\section{Response of an $A_{1g}\to E_{1u}$ transition to changed conditions}

\paragraph{Theorem.}
Let $|b\,j\rangle$ and $|a\,i\rangle$ transform under a finite group $G$ by unitary irreducible matrices $D^b$ and $D^a$, and let
\begin{equation}
U(g)\,T^f_m\,U(g)^{-1}=\sum_{m'}T^f_{m'}D^f_{m'm}(g).
\end{equation}
The vectors $T^f_m|b\,j\rangle$ then transform as $f\otimes b$. Unitary coupling coefficients combine them into
\begin{equation}
|\Phi^r_{a'i'}\rangle=\sum_{mj}\langle fm,bj|r\,a'i'\rangle\,T^f_m|b\,j\rangle .
\end{equation}
By Schur's lemma, $\langle a\,i|\Phi^r_{a'i'}\rangle=\delta_{aa'}\delta_{ii'}\langle a\|T^f\|b\rangle_r$. Inverting the coupling gives
\begin{equation}
\langle a\,i|T^f_m|b\,j\rangle=\sum_{r=1}^{n}\langle fm,bj|r\,a\,i\rangle^*\,\langle a\|T^f\|b\rangle_r ,
\label{eq:we}
\end{equation}
where $n$ is the multiplicity of $a$ in $f\otimes b$. For $n=0$ the element vanishes.

\paragraph{Question.}
A model point defect in a two-dimensional semiconductor channel has site group $D_{6h}$, fixed nuclei, a ground state $|g\rangle$ of type $A_{1g}$ and an excited doublet $|x\rangle,|y\rangle$ of type $E_{1u}$. The real unit vector $\mathbf e$ is the light polarization, and the line strength is
\begin{equation}
S=\sum_{i=x,y}|\langle i|\mathbf e\cdot\boldsymbol\mu|g\rangle|^2 .
\end{equation}
Starting from $\mathbf e\parallel x$, how does $S$ respond if one of the following is changed?
\begin{enumerate}
\item The polarization turns within the plane by $\varphi$.
\item The polarization tilts out of the plane by $\theta=30^\circ$.
\item The final doublet is $E_{2u}$ instead of $E_{1u}$.
\item A strain $\varepsilon_{xx}=-\varepsilon_{yy}=\varepsilon=0.01$ is applied.
\end{enumerate}

\paragraph{Reasoning.}
The pair $(\mu_x,\mu_y)$ belongs to $E_{1u}$ and $\mu_z$ to $A_{2u}$. Since $E_{1u}\otimes A_{1g}=E_{1u}$, one constant governs both in-plane directions, so change 1 has no effect. Since $A_{2u}\otimes A_{1g}=A_{2u}$, the $z$ component of $\mathbf e$ does not contribute, and change 2 lowers $S$. Neither product contains $E_{2u}$, so change 3 removes the line. The strain in change 4 belongs to $E_{2g}$. It distinguishes $x$ from $y$ and, to first order, shifts their strengths by opposite amounts.

\paragraph{Calculation.}
With coupling coefficients $\delta_{im}$, Eq.~\eqref{eq:we} gives $\langle i|\mu_m|g\rangle=M\delta_{im}$ for $m=x,y$. For $\mathbf e=(\cos\theta\cos\varphi,\cos\theta\sin\varphi,\sin\theta)$,
\begin{equation}
S=|M|^2\cos^2\theta,\qquad \frac{\Delta S}{S_0}=-\sin^2\theta ,
\end{equation}
where $S_0=|M|^2$. Change 1 gives $\Delta S=0$. Change 2 lowers $S$ by 25\%. Change 3 has $n=0$, hence $S=0$ and $\Delta S/S_0=-1$.

The line strength stays constant when the polarization turns within the plane, but falls to zero when it tilts all the way to the normal. The curves show $S/S_0$ for the unstrained $E_{1u}$ doublet, against $\varphi$ at $\theta=0$ for the turn and against $\theta$ at $\varphi=0$ for the tilt. The vertical line marks the tilt of 30$^\circ$ in change 2.

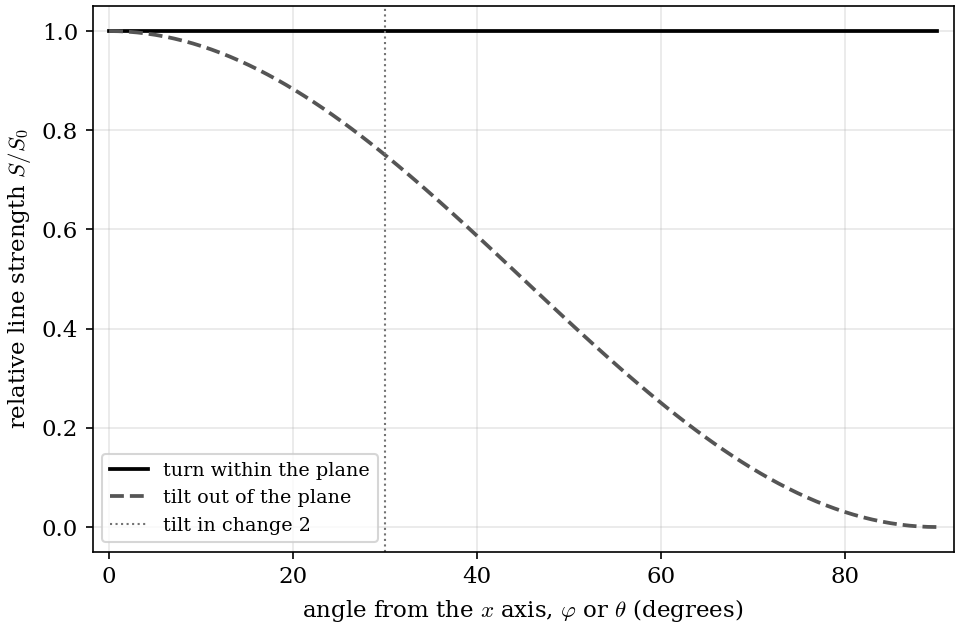

For change 4, let the strained states continue the doublet smoothly and covariantly, and let $S$ include both split components. The linear term of the matrix $\langle i|\mu_m|g\rangle$ must be the $E_{2g}$ part of $E_{1u}\otimes E_{1u}=A_{1g}\oplus A_{2g}\oplus E_{2g}$. This part occurs once, so one further constant $\kappa$ suffices:
\begin{equation}
\langle i|\mu_m|g\rangle=M\begin{pmatrix}1+\kappa\varepsilon&0\\0&1-\kappa\varepsilon\end{pmatrix}_{im}+O(\varepsilon^2).
\end{equation}
For real $\kappa$,
\begin{equation}
\frac{\Delta S}{S_0}=\pm2\kappa\varepsilon+O(\varepsilon^2),
\end{equation}
with the upper sign for $\mathbf e\parallel x$ and the lower for $\mathbf e\parallel y$. With an assumed $\kappa=3$, the first-order change is a rise of 6.0\% for $x$ and an equal fall for $y$. The mean over the two polarizations is unchanged to first order. Symmetry fixes the opposite signs; the sign of $\kappa$ decides which polarization gains.